# Andreev levels and geometric resonances in a clean metal bilayer

A film occupies $0<x<d$, and a semi-infinite backing occupies $x>d$. The results below rest on four premises.

- Both metals are free of scattering and share one spherical Fermi surface with Fermi velocity $v_F$. The interface has no barrier.
- The free surface at $x=0$ reflects specularly.
- The pair potential $\Delta$ is a real step: $\Delta_1\ge0$ in the film and $\Delta_2\ge0$ in the backing. Zero means a normal metal.
- The energy $E>0$, measured from the Fermi level, and both gaps are small compared with the Fermi energy. The Bogoliubov–de Gennes equations are linearised about the Fermi surface for every direction, and oscillations on the scale of the Fermi wavelength are averaged out.

A trajectory at angle $\theta$ to the film normal, with $\mu=\cos\theta$, arrives from the backing, bounces off the surface and returns. Unfold it into a line with coordinate $s$, zero at the surface, so that the film fills $|s|<L=d/\mu$. The electron amplitude $u$ and hole amplitude $w$ obey the Andreev equations

$$Eu=-i\hbar v_F u'+\Delta w,\qquad Ew=i\hbar v_F w'+\Delta u. \tag{1}$$

A prime means $d/ds$, $h=2\pi\hbar$, and $E$ carries an infinitesimal positive imaginary part, which selects outgoing or decaying waves.

## Problem 1. Andreev reflection

Find the ratio $\gamma=w/u$ for the wave that travels or decays towards $s\to+\infty$ in a uniform metal with gap $\Delta_j$.

**Solution.** Insert $(u,w)\propto e^{i\Omega_j s/\hbar v_F}$ into (1). This gives $\Omega_j^2=E^2-\Delta_j^2$ and

$$\gamma_j=\frac{\Delta_j}{E+\Omega_j}. \tag{2}$$

Above the gap, $\Omega_j$ is positive and $0\le\gamma_j<1$. Below it, $\Omega_j=i\sqrt{\Delta_j^2-E^2}$, so

$$\gamma_j=e^{-i\arccos(E/\Delta_j)}.$$

In a normal metal, $u$ moves towards positive $s$ and $w$ towards negative $s$. Both are continuous at an interface, so $\gamma_j$ is the amplitude for an electron striking the superconductor to return as a hole. Below the gap this happens with probability one.

## Problem 2. The spectrum at the surface

Let $\gamma_0$ be the value of $w/u$ at $s=0$ for the solution that has $w/u=\gamma_2$ at $s=L$. Express the surface density of states of one trajectory through $\gamma_0$.

**Solution.** The Green function is the response to an electron source $\delta(s)$. Across the source, $u$ jumps by $1/(i\hbar v_F)$ and $w$ is continuous.

Just right of the source, write $(u,w)=A(1,\gamma_0)$. Equations (1) are unchanged when $s\to-s$ and $u$ and $w$ are swapped, so just left of it $(u,w)=B(\gamma_0,1)$. Continuity gives $B=A\gamma_0$, and the jump gives $A(1-\gamma_0^2)=1/(i\hbar v_F)$. The mean of $u$ across the jump is

$$G=\frac{1}{2i\hbar v_F}\,\frac{1+\gamma_0^2}{1-\gamma_0^2}.$$

The density of states is $-\mathrm{Im}\,G/\pi$. Divided by its normal-state value, for which $\gamma_0=0$, it is

$$\nu(E,\mu)=\mathrm{Re}\,\frac{1+\gamma_0^2}{1-\gamma_0^2}. \tag{3}$$

For a uniform superconductor, $\gamma_0=\gamma_j$ gives the BCS form $E/\Omega_j$ above the gap.

At zero temperature, a weak tunnel contact to a normal electrode has a conductance proportional to $\nu$ at $E=eV$, averaged over the directions that the contact accepts. We use two weightings: normal incidence, $\mu=1$, and the full density of states relative to the normal state, $N/N_0=\int_0^1\nu\,d\mu$.

## Problem 3. Bound levels of a normal film

Take $\Delta_1=0$ and $\Delta_2=\Delta$. Find the levels with $E<\Delta$.

**Solution.** In the film, $u\propto e^{iEs/\hbar v_F}$ and $w\propto e^{-iEs/\hbar v_F}$. Going back from $s=L$ to the surface gives

$$\gamma_0=\gamma_2\,e^{2iEd/\hbar v_F\mu}. \tag{4}$$

Define $\varepsilon=2Ed/\hbar v_F$ and $\varphi=\arccos(E/\Delta)$. Then $\gamma_0=e^{i\chi}$ with $\chi=\varepsilon/\mu-\varphi$. Bound states are the poles of $G$, where $\gamma_0^2=1$ or $\chi=n\pi$:

$$\boxed{\frac{2Ed}{\hbar v_F\cos\theta}=n\pi+\arccos\frac{E}{\Delta}},\qquad n=0,1,2,\dots \tag{5}$$

These are the de Gennes–Saint-James levels. As $E$ goes from zero to $\Delta$, $\chi$ rises monotonically from $-\pi/2$ to $2\Delta d/\hbar v_F\mu$. Level $n$ therefore exists when $n\pi<2\Delta d/\hbar v_F\mu$, and the level $n=0$ exists at every thickness.

## Problem 4. A gapless density of states

Average the spectrum of Problem 3 over directions and find its low-energy form.

**Solution.** Equation (3) becomes $\nu=\mathrm{Re}(i\cot\chi)$. Since $\chi$ increases with $E$, it inherits a positive infinitesimal imaginary part, and

$$\nu=\pi\sum_n\delta(\chi-n\pi).$$

At fixed energy, level $n$ lies in the direction $\mu_n=\varepsilon/(n\pi+\varphi)$, where $|\partial\chi/\partial\mu|=(n\pi+\varphi)^2/\varepsilon$. It contributes if $\mu_n<1$, so

$$\frac{N(E)}{N_0}=\pi\varepsilon\sum_{n\pi+\varphi>\varepsilon}\frac{1}{(n\pi+\varphi)^2}. \tag{6}$$

For $E\to0$, every $n\ge0$ contributes and $\varphi\to\pi/2$. With $\sum_{n\ge0}(n+\tfrac12)^{-2}=\pi^2/2$, the sum in (6) tends to $1/2$:

$$\boxed{\frac{N(E)}{N_0}\simeq\frac{\pi Ed}{\hbar v_F}}. \tag{7}$$

The density of states is linear in $E$ and has no gap. Each trajectory has a lowest level at nonzero energy, but by (5) that energy tends to zero for the long, grazing paths with $\mu\to0$.

## Problem 5. The McMillan–Rowell spacing

Locate the structure in the normal film's spectrum below and above $\Delta$.

**Solution.** Below the gap, term $n$ leaves the sum (6) when $\mu_n$ reaches 1. There $n\pi+\varphi=\varepsilon$, so $N/N_0$ drops by $\pi/\varepsilon$. The spectrum is a sawtooth whose edges are the normal-incidence levels of (5).

For $E\ll\Delta$, use $\varphi\simeq\pi/2-E/\Delta$ and define $\xi=\hbar v_F/\Delta$. The edges lie at

$$E_n\simeq\left(n+\tfrac12\right)\frac{hv_F}{4(d+\xi/2)}. \tag{8}$$

For $d\gg\xi$ their spacing tends to $hv_F/4d$.

Above the gap, $\gamma_2$ is real. Introduce, for real $|r|<1$,

$$P(r,\vartheta)=\mathrm{Re}\,\frac{1+re^{i\vartheta}}{1-re^{i\vartheta}}=\frac{1-r^2}{1-2r\cos\vartheta+r^2}.$$

Equations (3) and (4) give $\nu=P(\gamma_2^2,\,4Ed/\hbar v_F\mu)$, which oscillates between $\Omega_2/E$ and $E/\Omega_2$.

Define the upper envelope as the largest value of $\nu$ over the propagation phase at fixed $E$, and a *resonance* as an energy at which $\nu$ touches that envelope. Here this requires $4Ed/\hbar v_F\mu=2\pi m$ with integer $m$. For normal incidence and a normal film of thickness $d=d_N$,

$$\boxed{E_m=m\,\frac{hv_F}{4d_N}},\qquad E_m>\Delta. \tag{9}$$

The step $hv_F/4d_N$ is the McMillan–Rowell spacing.

## Problem 6. Tomasch resonances

Now let the film superconduct, with $\Delta_1>0$ and $\Delta_2\ne\Delta_1$. Find the normal-incidence resonances above both gaps.

**Solution.** Inside the film, (1) gives

$$\hbar v_F\gamma'=i\left[\Delta_1(1+\gamma^2)-2E\gamma\right].$$

The right side vanishes at $\gamma_1$ and $1/\gamma_1$. The substitution $z=(\gamma-\gamma_1)/(1-\gamma_1\gamma)$ turns the equation into $\hbar v_Fz'=-2i\Omega_1z$. Starting from $\gamma=\gamma_2$ at $s=L$, we reach the surface with

$$z_0=\rho e^{i\Phi},\qquad \rho=\frac{\gamma_2-\gamma_1}{1-\gamma_1\gamma_2},\qquad \Phi=\frac{2\Omega_1d}{\hbar v_F\mu}.$$

Insert $\gamma_0=(\gamma_1+z_0)/(1+\gamma_1z_0)$ into (3). Using $(1+\gamma_1^2)/(1-\gamma_1^2)=E/\Omega_1$ and $2\gamma_1/(1-\gamma_1^2)=\Delta_1/\Omega_1$, we obtain

$$\nu=\frac{E+\Delta_1}{2\Omega_1}P(\rho,\Phi)+\frac{E-\Delta_1}{2\Omega_1}P(-\rho,\Phi). \tag{10}$$

Both terms are convex in $\cos\Phi$, so the largest value lies at $\cos\Phi=\pm1$. The first term has the larger weight, which selects $\rho\cos\Phi=|\rho|$. The upper envelope is

$$\nu_{\max}=\frac{E(1+\rho^2)+2\Delta_1|\rho|}{\Omega_1(1-\rho^2)}. \tag{11}$$

By (2), $\gamma_j$ grows with $\Delta_j$, so $\rho$ has the sign of $\Delta_2-\Delta_1$. Resonance thus requires $\Phi=2\pi(n-\sigma)$, with $\sigma=0$ for a backing with the larger gap and $\sigma=\tfrac12$ for a backing with the smaller gap or none. For $\mu=1$ and $d=d_S$, the Tomasch resonances are

$$\boxed{E_n^2=\Delta_1^2+\left[(n-\sigma)\frac{hv_F}{2d_S}\right]^2},\qquad n=1,2,\dots \tag{12}$$

provided $E_n$ lies above both gaps. They are equally spaced in $\Omega_1$, with step $hv_F/2d_S$.

Equation (10) also explains the factor of two between (9) and (12). For $\Delta_1=0$ the two weights are equal, both signs of $\cos\Phi$ reach the envelope, and the spacing halves.

## Problem 7. An In film backed by Al

Model an In film on Al wiring metal with these assumed parameters: a gap of 0.5 meV in the In, Al in its normal state, and a common Fermi velocity of 10⁶ m/s. The results belong to this model. Find the spectrum for two geometries:

(a) an Al layer with $d_N$ = 5000 nm on semi-infinite In, probed at the Al surface;

(b) an In film with $d_S$ = 5000 nm on semi-infinite Al, probed at the In surface at normal incidence.

**Solution (a).** Here $\xi$ = 1316 nm and $2\Delta d_N/\hbar v_F$ = 7.60. This lies between $2\pi$ and $3\pi$, so there are three edges below the gap. Solving (5) at $\mu=1$ gives:

| $n$ | Edge from (5), meV | Estimate (8), meV | Drop in $N/N_0$ |
|---|---|---|---|
| 0 | 0.0913 | 0.0914 | 2.26 |
| 1 | 0.2723 | 0.2741 | 0.759 |
| 2 | 0.4448 | 0.4568 | 0.465 |

By (7), $N/N_0$ starts from zero with a slope of 23.9 per meV. Above the gap, the McMillan–Rowell spacing is 0.207 meV, and the first resonance is $m=3$, at 0.620 meV.

**Solution (b).** Now $\Delta_1$ is the In gap and $\gamma_2=0$, so $\rho=-\gamma_1$ and $\sigma=\tfrac12$. The step in $\Omega_1$ is 0.414 meV. The envelope (11) reduces to

$$\nu_{\max}=1+\frac{2\Delta_1^2}{\Omega_1^2}.$$

At a resonance, $\nu$ shares the negative slope of this envelope, so the local maximum of the curve lies below $E_n$. The table compares (12) with a numerical maximisation of (10).

| $n$ | $E_n$ from (12), meV | Maximum of (10), meV | $\nu$ at $E_n$ | Bulk value $E_n/\Omega_1$ |
|---|---|---|---|---|
| 1 | 0.541 | 0.540 | 12.7 | 2.62 |
| 2 | 0.797 | 0.793 | 2.30 | 1.28 |
| 3 | 1.148 | 1.145 | 1.47 | 1.11 |
| 4 | 1.531 | 1.528 | 1.24 | 1.06 |

Between the resonances, at $\Phi=2\pi n$, we have $\gamma_0=\gamma_2=0$, and the In surface shows the normal-state value $\nu=1$. Giving the Al a gap smaller than that of the In keeps $\rho$ negative, so it changes the heights through (11) and leaves the energies (12) in place.

The plot below shows (10) at normal incidence against $\Omega_1$, for $\Delta_1$ = 0.5 meV, $d_S$ = 5000 nm and normal Al, together with the envelope and the bulk value $E/\Omega_1$. The spectrum oscillates about the bulk value and touches the envelope at the resonances (12), of which the first three are marked. In this variable they are equally spaced, with a step of 0.414 meV, while $\nu$ at resonance falls from 12.7 at $n=1$ to 1.47 at $n=3$.

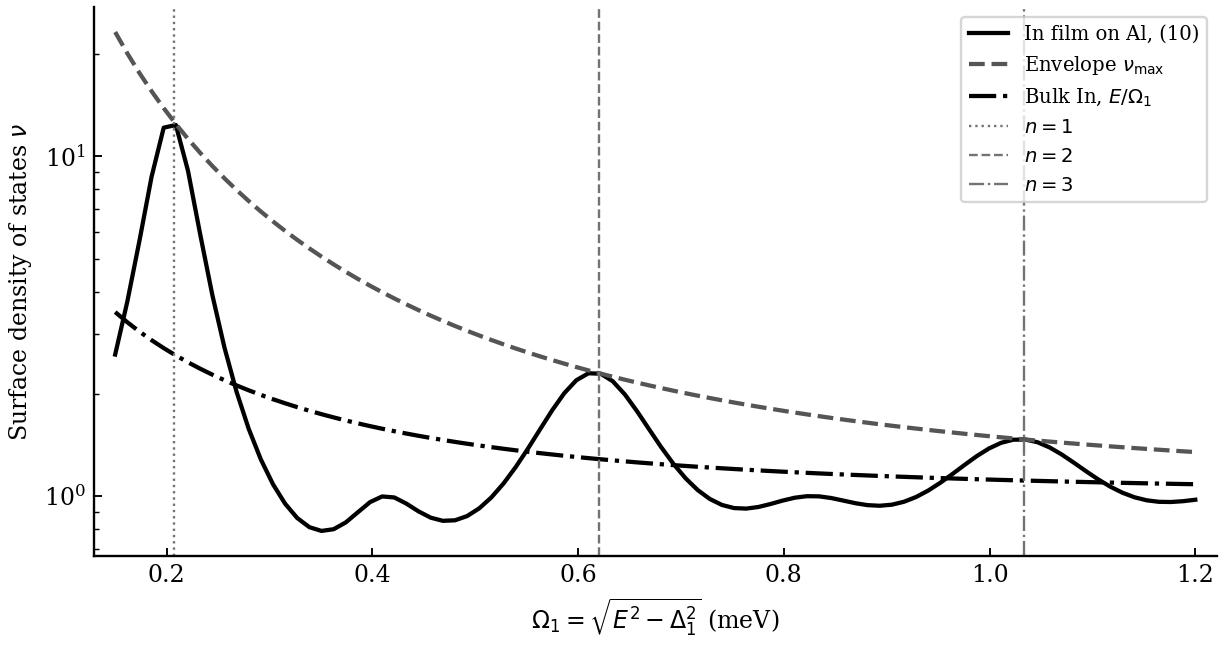

Inverting (12) gives the Fermi velocity from the thickness, the gap and two neighbouring resonances:

$$v_F=\frac{2d_S}{h}\left(\sqrt{E_{n+1}^2-\Delta_1^2}-\sqrt{E_n^2-\Delta_1^2}\right).$$

Using the third and fourth maxima of the curve in place of $E_3$ and $E_4$ returns 1.002 × 10⁶ m/s, within one percent of the velocity assumed for the model In film.